## Linear Stark effect within degenerate Dirac levels

A Dirac–Coulomb level with $j<n-\tfrac12$ contains states of both parities, $l=j\pm\tfrac12$, and an electric field splits it in first order. We derive this splitting to all orders in $Z\alpha$, reduce it to leading order, and apply it to the field-induced decay of the ${2}s_{1/2}$ state.

### Premises and conventions

An electron of mass $m_e$ and charge $-e$ moves in the Coulomb field of a point nucleus of charge $Ze$ and in a uniform static electric field $F$ along $z$. Nuclear motion and nuclear spin are left out. In SI units the Hamiltonian is

$$
H=H_0+eFz,\qquad H_0=c\,\boldsymbol\alpha\cdot\mathbf p+\beta m_ec^2-\frac{\zeta\hbar c}{r}, \tag{1}
$$

where $\boldsymbol\alpha$ and $\beta$ are the Dirac matrices in the standard representation, $\alpha$ is the fine-structure constant and $\zeta=Z\alpha<1$. We measure radii by $x=r/\lambda_C$ and energies by $\varepsilon=E/m_ec^2$. Here $\lambda_C=\hbar/m_ec=\alpha a_0$ and $a_0$ is the Bohr radius, so that $\lambda_C/\zeta=a_0/Z$.

The solution of the unperturbed problem is taken as known. Its bound states are

$$
\psi_{n\kappa m_j}=\frac{1}{r\sqrt{\lambda_C}}\begin{pmatrix}P(x)\,\Omega_{\kappa m_j}\\ iQ(x)\,\Omega_{-\kappa m_j}\end{pmatrix},\qquad \int_0^\infty(P^2+Q^2)\,dx=1, \tag{2}
$$

with real $P$ and $Q$. Write $k=|\kappa|=j+\tfrac12$. The normalised spherical spinor $\Omega_{\kappa m_j}$ has $l=j+\tfrac12$ for $\kappa=+k$ and $l=j-\tfrac12$ for $\kappa=-k$, and the state (2) has the parity $(-1)^l$ of its upper component. The phases of the spinors are fixed by

$$
(\boldsymbol\sigma\cdot\hat{\mathbf r})\,\Omega_{\kappa m_j}=-\Omega_{-\kappa m_j}. \tag{3}
$$

With a prime for $d/dx$ and $w=\varepsilon+\zeta/x$, the radial functions obey

$$
P'=-\frac{\kappa}{x}P+(w+1)Q,\qquad Q'=\frac{\kappa}{x}Q-(w-1)P. \tag{4}
$$

The eigenvalues are

$$
\varepsilon=\frac{\nu}{N},\qquad \nu=n-k+\gamma,\qquad \gamma=\sqrt{k^2-\zeta^2},\qquad N=\sqrt{\nu^2+\zeta^2}, \tag{5}
$$

from which follow

$$
1-\varepsilon^2=\frac{\zeta^2}{N^2},\qquad N^2-k^2=\nu^2-\gamma^2=(n-k)(n-k+2\gamma). \tag{6}
$$

Both signs of $\kappa$ occur for $k<n$, whereas for $k=n$ there is the single value $\kappa=-n$. The functions $P$ and $Q$ vanish as $x^\gamma$ at the origin and decay exponentially at infinity.

The field is assumed weak against the fine structure: the matrix elements of $eFz$ that connect the level $(n,j)$ to other levels are small compared with the corresponding energy differences, including those at the same $n$. Field ionisation is left out. First-order degenerate perturbation theory then gives the shifts as the eigenvalues of $eFz$ within the level.

### Reduction to two-dimensional blocks

The operator $z$ commutes with $J_z$, so it conserves $m_j$. It is odd under inversion, so it has no matrix element between states of equal parity. A level with $k=n$, whose states all have the same parity, therefore has no first-order shift.

For $k<n$ the matrix of $eFz$ separates into one block for each $m_j$. In the basis $\kappa=-k,\ \kappa=+k$ the block is

$$
\begin{pmatrix}0&V^*\\ V&0\end{pmatrix},\qquad V=eF\,\langle n,+k,m_j|z|n,-k,m_j\rangle .
$$

Denote the radial functions of the two partners by $P_\pm,Q_\pm$ for $\kappa=\pm k$. Inserting (2) and $z=\lambda_Cx\cos\theta$, and suppressing $m_j$ on the spinors, gives

$$
V=eF\lambda_C\int_0^\infty x\Big[P_+P_-\langle\Omega_{k}|\cos\theta|\Omega_{-k}\rangle+Q_+Q_-\langle\Omega_{-k}|\cos\theta|\Omega_{k}\rangle\Big]dx. \tag{7}
$$

### The angular factor

By (3), each angular element in (7) is an expectation value of the vector operator $\mathbf W=\hat{\mathbf r}\,(\boldsymbol\sigma\cdot\hat{\mathbf r})$:

$$
\langle\Omega_\kappa|\cos\theta|\Omega_{-\kappa}\rangle=-\langle\Omega_\kappa|W_z|\Omega_\kappa\rangle .
$$

Within a multiplet of fixed $j$, the projection theorem for vector operators states that $\langle W_z\rangle=m_j\langle\mathbf J\cdot\mathbf W\rangle/[\hbar j(j+1)]$. The total angular momentum is $\mathbf J=\boldsymbol\ell+\tfrac12\hbar\boldsymbol\sigma$, and its orbital part satisfies $\boldsymbol\ell\cdot\hat{\mathbf r}=0$. Hence

$$
\mathbf J\cdot\mathbf W=\tfrac12\hbar\,(\boldsymbol\sigma\cdot\hat{\mathbf r})^2=\tfrac12\hbar ,
$$

and

$$
\langle\Omega_\kappa|\cos\theta|\Omega_{-\kappa}\rangle=-\frac{m_j}{2j(j+1)}. \tag{8}
$$

This is independent of the sign of $\kappa$. The upper and lower components thus share one angular factor, $V$ is real, and

$$
V=-\frac{m_j}{2j(j+1)}\,eF\lambda_C\int_0^\infty x\,(P_+P_-+Q_+Q_-)\,dx. \tag{9}
$$

### The radial integral

The integral in (9) can be found from the differential equations (4), without the explicit wave functions. We first express it through the radial overlap of the partners and then determine that overlap.

**Moment relations.** Define four bilinear functions,

$$
A=P_+P_-+Q_+Q_-,\qquad B=P_+P_--Q_+Q_-,
$$

$$
C=P_+Q_-+Q_+P_-,\qquad D=P_+Q_--Q_+P_- .
$$

The partners have the same energy and hence the same $w$. The product rule and (4) give

$$
(P_+P_-)'=(w+1)\,C,\qquad (Q_+Q_-)'=-(w-1)\,C,
$$

$$
(P_+Q_-)'=-\frac{2k}{x}P_+Q_-+A-wB,\qquad (Q_+P_-)'=\frac{2k}{x}Q_+P_-+A-wB .
$$

Sums and differences of these equations form a closed system:

$$
A'={2}C,\qquad B'=2wC,\qquad C'=-\frac{2k}{x}D+2(A-wB),\qquad D'=-\frac{2k}{x}C. \tag{10}
$$

Since $w-\varepsilon=\zeta/x$, the combination $B-\varepsilon A+(\zeta/k)D$ has zero derivative. It vanishes at infinity, so

$$
B=\varepsilon A-\frac{\zeta}{k}D. \tag{11}
$$

Introduce the moments $A_s=\int_0^\infty x^sA\,dx$, and likewise $B_s$, $C_s$ and $D_s$. The integral wanted in (9) is $A_1$, and the overlap is $A_0$. The bilinears vanish at least as fast as $x^{2\gamma}$ at the origin and exponentially at infinity, so integration by parts produces no boundary terms for $s\ge0$. Integrating $A'$, $xD'$, $xA'$ and $x^2D'$ with (10) gives, in turn,

$$
C_0=0,\qquad D_0=2kC_0=0,\qquad C_1=-\tfrac{1}{2}A_0,\qquad D_1=kC_1=-\tfrac12kA_0. \tag{12}
$$

The moments of (11) are then

$$
B_0=\varepsilon A_0,\qquad B_1=\varepsilon A_1+\tfrac12\zeta A_0 .
$$

Finally, integrating $xC'$ gives

$$
-C_0=-2kD_0+2A_1-2\varepsilon B_1-2\zeta B_0 .
$$

With the moments just found, this reads $(1-\varepsilon^2)A_1=\tfrac32\zeta\varepsilon A_0$. By (6),

$$
A_1=\frac{3\varepsilon N^2}{2\zeta}\,A_0. \tag{13}
$$

**A constant matrix connects the partners.** For the column $u=(P,Q)^{\mathsf T}$, equations (4) read $u'=(G+K_\kappa/x)\,u$, with

$$
G=\begin{pmatrix}0&1+\varepsilon\\ 1-\varepsilon&0\end{pmatrix},\qquad K_\kappa=\begin{pmatrix}-\kappa&\zeta\\ -\zeta&\kappa\end{pmatrix}.
$$

The matrix $M=G-(\zeta/k)\,\mathbb 1$ commutes with $G$, and multiplication shows that

$$
MK_k=K_{-k}M=\begin{pmatrix}-\zeta\varepsilon&k(1+\varepsilon)-\zeta^2/k\\ \zeta^2/k-k(1-\varepsilon)&-\zeta\varepsilon\end{pmatrix}.
$$

Therefore $Mu_+$ is a decaying solution of the equations for $\kappa=-k$. It is not zero, because $\det M=\zeta^2(1/k^2-1/N^2)$ is positive for $k<n$ by (6).

The matrix $G+K_\kappa/x$ is traceless, so the determinant formed from any two solutions is constant. For two decaying solutions this constant is zero, and they are proportional. It follows that $u_-=bMu_+$ with a real constant $b$:

$$
P_-=b\Big[(1+\varepsilon)Q_+-\frac{\zeta}{k}P_+\Big],\qquad Q_-=b\Big[(1-\varepsilon)P_+-\frac{\zeta}{k}Q_+\Big]. \tag{14}
$$

We fix the relative sign of the two states by choosing $b>0$.

**The overlap.** The relations $C_0=D_0=0$ are equivalent to

$$
\int_0^\infty P_+Q_-\,dx=\int_0^\infty Q_+P_-\,dx=0. \tag{15}
$$

Substituting (14) into them gives

$$
(1-\varepsilon)\int_0^\infty P_+^2\,dx=\frac{\zeta}{k}\int_0^\infty P_+Q_+\,dx=(1+\varepsilon)\int_0^\infty Q_+^2\,dx .
$$

Together with the normalisation in (2), these equations give $\int_0^\infty P_+^2\,dx=\tfrac12(1+\varepsilon)$ and $\int_0^\infty Q_+^2\,dx=\tfrac12(1-\varepsilon)$, and hence

$$
\int_0^\infty P_+Q_+\,dx=\frac{k(1-\varepsilon^2)}{2\zeta}=\frac{1}{2}\frac{k\zeta}{N^2}.
$$

Inserting (14) into the definition of $A_0$ now yields

$$
A_0=b\left[2\int_0^\infty P_+Q_+\,dx-\frac{\zeta}{k}\right]=-\frac{b\zeta}{k}\left(1-\frac{k^2}{N^2}\right).
$$

A second relation comes from the normalisation of $u_-$. Replace one factor in each of $P_-^2$ and $Q_-^2$ by (14). The mixed terms drop out by (15), leaving

$$
1=\int_0^\infty(P_-^2+Q_-^2)\,dx=-\frac{b\zeta}{k}\,A_0 .
$$

This shows that $A_0$ is negative, and eliminating $b$ between the two relations gives

$$
A_0=-\sqrt{1-\frac{k^2}{N^2}}. \tag{16}
$$

We put (16) into (13) and use $\varepsilon N=\nu$, equation (6) and $\lambda_C/\zeta=a_0/Z$. The radial integral is

$$
\lambda_CA_1=-\frac32\,\nu\sqrt{\nu^2-\gamma^2}\;\frac{a_0}{Z}. \tag{17}
$$

### The splitting

Each block has the eigenvalues $\pm V$, with eigenvectors $(\psi_{n,-k,m_j}\pm\psi_{n,+k,m_j})/\sqrt2$. Combining (9) and (17) gives the first-order shifts

$$
\Delta E=\pm V=\pm\frac34\,\nu\sqrt{\nu^2-\gamma^2}\;\frac{m_j}{j(j+1)}\,\frac{eFa_0}{Z}. \tag{18}
$$

No expansion in $\zeta$ has been made. For $\zeta\ll1$, equation (5) gives $\gamma=j+\tfrac12+O(\zeta^2)$ and $\nu=n+O(\zeta^2)$, so that to leading order

$$
\boxed{\;\Delta E=\pm\frac34\,n\sqrt{n^2-\left(j+\tfrac12\right)^2}\;\frac{m_j}{j(j+1)}\,\frac{eFa_0}{Z}\;} \tag{19}
$$

Both formulas vanish for $j=n-\tfrac12$, in agreement with the parity argument. For smaller $j$, the upper sign with $m_j$ gives the same energy as the lower sign with $-m_j$. The $2(2j+1)$ states therefore form $2j+1$ equally spaced, doubly degenerate sublevels, placed symmetrically about the unperturbed energy.

For the pair ${2}s_{1/2}$, $2p_{1/2}$ we have $n=2$, $k=1$ and $m_j=\pm\tfrac12$, so $\nu=1+\gamma$ and $\nu^2-\gamma^2=1+2\gamma$. Then $|V|=dF$ for $F>0$, with the dipole matrix element

$$
d=\frac{(1+\gamma)\sqrt{1+2\gamma}}{2}\,\frac{ea_0}{Z}=\sqrt3\,\frac{ea_0}{Z}\left[1-\frac{5}{12}\zeta^2+O(\zeta^4)\right]. \tag{20}
$$

To leading order the shifts are $\Delta E=\pm\sqrt3\,eFa_0/Z$.

### The pair with a Lamb splitting

Let ${2}s_{1/2}$ lie above $2p_{1/2}$ by a Lamb splitting $L>0$, which we introduce as a diagonal energy that leaves the wave functions unchanged. We take $\zeta\ll1$ from here on. Expanding (5) gives the interval between $2p_{3/2}$ and $2p_{1/2}$ as $\Delta_{\rm fs}=\zeta^4m_ec^2/32$ to leading order, and both $L$ and $|V|$ are assumed small compared with it.

With energies measured from the unperturbed ${2}s$ level, the block in the basis ${2}s_{1/2}$, $2p_{1/2}$ becomes

$$
H_2=\begin{pmatrix}0&V\\ V&-L\end{pmatrix}. \tag{21}
$$

Its secular equation is $E(E+L)=V^2$. With the leading term of (20), the roots are

$$
\boxed{\;E_\pm=-\frac L2\pm\sqrt{\frac{L^2}{4}+V^2}=-\frac L2\pm\sqrt{\frac{L^2}{4}+3\left(\frac{eFa_0}{Z}\right)^2}\;} \tag{22}
$$

for either sign of $m_j$. For $|V|\ll L$ the expansion of the root gives $E_+\simeq V^2/L$ and $E_-\simeq-L-V^2/L$, so the shifts are quadratic in the field. For $|V|\gg L$ it gives $E_\pm\simeq-L/2\pm|V|$, the linear effect about the midpoint of the pair. The two terms under the root are equal at the crossover field $F_L=L/2d$.

The energies $E_\pm$ of (22), in units of $L$, are plotted against $F/F_L=2|V|/L$, so that the curves hold for any $Z$ and $L$ within the two-state model. The upper root follows $V^2/L$ at weak fields and falls visibly below it near $F_L$, while the lower root is its mirror image about $-L/2$. Beyond the crossover both approach the straight lines $-L/2\pm|V|$ of the linear effect.

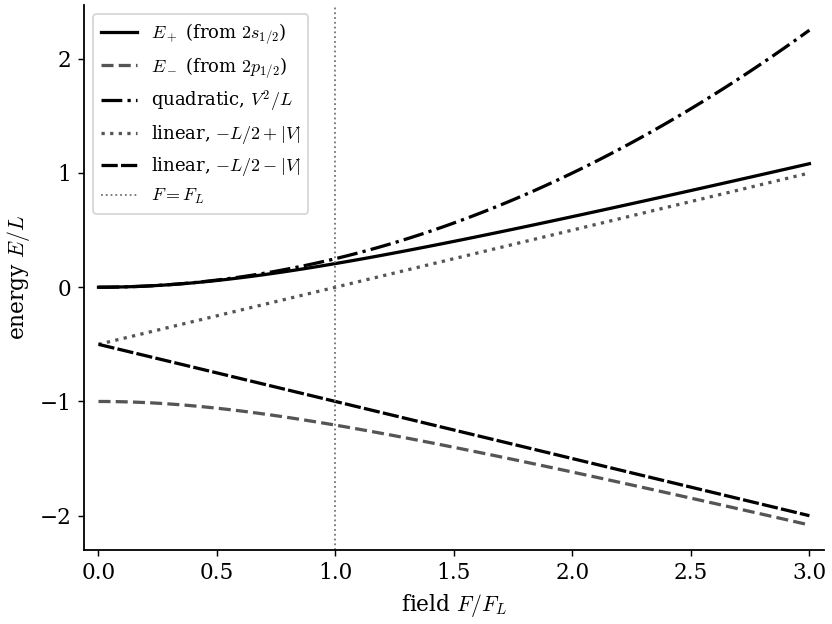

### Quenching of the ${2}s$ state

The first row of (21) shows that the upper eigenvector contains $2p_{1/2}$ and ${2}s_{1/2}$ amplitudes in the ratio $E_+/V$. Through this admixture it can radiate to the ground state. We retain a single decay channel, the electric-dipole transition to $1s$, which parity forbids for the pure ${2}s$ state.

To leading order in $\zeta$, the transition frequency is $\omega=3\zeta^2m_ec^2/8\hbar$. In units of $a_0/Z$ for the radius $\rho$, the radial functions are $R_{1s}=2e^{-\rho}$ and $R_{2p}=\rho e^{-\rho/2}/(2\sqrt6)$. The dipole element from the $2p$ orbital with $m_l=0$ is

$$
z_{12}=\frac{a_0}{\sqrt3\,Z}\int_0^\infty R_{1s}R_{2p}\,\rho^3\,d\rho=4\sqrt2\left(\frac23\right)^5\frac{a_0}{Z},
$$

and the electric-dipole formula for spontaneous emission gives

$$
\Gamma=\frac{4\alpha\omega^3z_{12}^2}{3c^2}=\left(\frac23\right)^8Z^4\alpha^5\,\frac{m_ec^2}{\hbar}. \tag{23}
$$

Rotational invariance makes this rate independent of $m_l$, and the dipole operator does not act on spin. It therefore holds for both $2p_{1/2}$ and $2p_{3/2}$.

We describe the decay in the Weisskopf–Wigner approximation, with $\hbar\Gamma$, $L$ and $|V|$ small compared with $\hbar\omega$. The $2p$ energy then acquires the imaginary part $-i\hbar\Gamma/2$, and the complex eigenvalues $\mathcal E$ satisfy

$$
\mathcal E\left(\mathcal E+L+\tfrac12i\hbar\Gamma\right)=V^{2}. \tag{24}
$$

Write $\mathcal E=\delta-\tfrac12i\hbar\Gamma_q$, where $\delta$ is the shift and the population of the eigenvector decays as $e^{-\Gamma_qt}$. The imaginary and real parts of (24) are

$$
\delta\,(\Gamma-\Gamma_q)=\Gamma_q(\delta+L),\qquad \delta(\delta+L)+\tfrac14\hbar^2\Gamma_q(\Gamma-\Gamma_q)=V^2 .
$$

Solving the first for $\delta$ and inserting it into the second gives

$$
\delta=\frac{L\,\Gamma_q}{\Gamma-2\Gamma_q},\qquad (dF)^2=\Gamma_q(\Gamma-\Gamma_q)\left[\frac{L^2}{(\Gamma-2\Gamma_q)^2}+\frac{\hbar^2}{4}\right]. \tag{25}
$$

The right side of the second equation rises monotonically from zero to infinity as $\Gamma_q$ goes from $0$ to $\Gamma/2$. Each field thus determines one rate in this interval, that of the state which develops from ${2}s$. Conversely, (25) gives the field needed for a prescribed quenching rate. For $|V|\ll L$ we have $\Gamma_q\ll\Gamma$, and it reduces to

$$
\Gamma_q\simeq\Gamma\,\frac{V^2}{L^2+\hbar^2\Gamma^2/4}. \tag{26}
$$

### The contribution of the other fine-structure level

The role of the premise $L\ll\Delta_{\rm fs}$ follows from restoring $2p_{3/2}$, which lies $\Delta_{\rm fs}-L$ above ${2}s$. To leading order in $\zeta$, both $2p$ levels have the same radial function, and (17) gives its radial dipole integral with ${2}s$ as $-3\sqrt3\,a_0/Z$. Since $\cos\theta\,Y_{00}=Y_{10}/\sqrt3$, the squared elements of $z$ from ${2}s$ to the two levels add up to $9(a_0/Z)^2$. By (20), $2p_{1/2}$ accounts for $3(a_0/Z)^2$, which leaves $6(a_0/Z)^2$. The squared coupling to $2p_{3/2}$ is therefore $2|V|^2$.

Parity forbids a field coupling between the two $p$ levels. Eliminating their amplitudes from the three-state eigenvalue problem gives

$$
\mathcal E=\frac{|V|^2}{\mathcal E+L+\tfrac12i\hbar\Gamma}+\frac{2|V|^2}{\mathcal E-(\Delta_{\rm fs}-L)+\tfrac12i\hbar\Gamma}. \tag{27}
$$

When $|V|$ and $\hbar\Gamma$ are small compared with both $L$ and $\Delta_{\rm fs}-L$, we may set $\mathcal E=0$ on the right and expand in $\Gamma$:

$$
\delta\simeq\frac{V^2}{L}\left[1-\frac{2L}{\Delta_{\rm fs}-L}\right],\qquad \Gamma_q\simeq\Gamma\,\frac{V^2}{L^2}\left[1+\frac{2L^2}{(\Delta_{\rm fs}-L)^2}\right]. \tag{28}
$$

In the quadratic regime, the relative correction to the two-state shift is thus of first order in $L/\Delta_{\rm fs}$, and the correction to the quenching rate is of second order.

### Illustration: a quenching field for deuterium

We model deuterium by the atom above with $Z=1$ and an assumed Lamb splitting $L/h$ of 1000 MHz. The results are those of this model, which has a fixed nucleus and no hyperfine structure. We seek the field that gives the ${2}s$ state a lifetime $1/\Gamma_q$ of 100 ns.

Equation (20) gives $d/h$ = 2.216 MHz per V/cm, in which the relativistic term $5\zeta^2/12$ amounts to 2.2 × 10⁻⁵. The crossover field is $F_L$ = 226 V/cm. Equation (23) gives a $2p$ lifetime $1/\Gamma$ of 1.60 ns, and the fine-structure interval is $\Delta_{\rm fs}/h$ = 10.9 GHz.

The second of equations (25) then requires $|V|/h$ = 130 MHz, which corresponds to the quenching field

$F$ = 58.5 V/cm.

The ratio of the $2p_{3/2}$ coupling to its energy separation, $\sqrt2\,|V|/(\Delta_{\rm fs}-L)$, is 0.018, so the field is weak against the fine structure. For $L=0$ it would shift the two states linearly by ±130 MHz. With the assumed splitting it lies below $F_L$, and the upper root of (22) is $E_+/h$ = 16.52 MHz. Including the decay, (25) gives $\delta/h$ = 16.48 MHz.

Solving (27) by iteration at the same field gives a shift of 13.2 MHz and a lifetime of 97.4 ns. The $2p_{3/2}$ level thus lowers the shift by 20 percent and shortens the lifetime by 2.6 percent.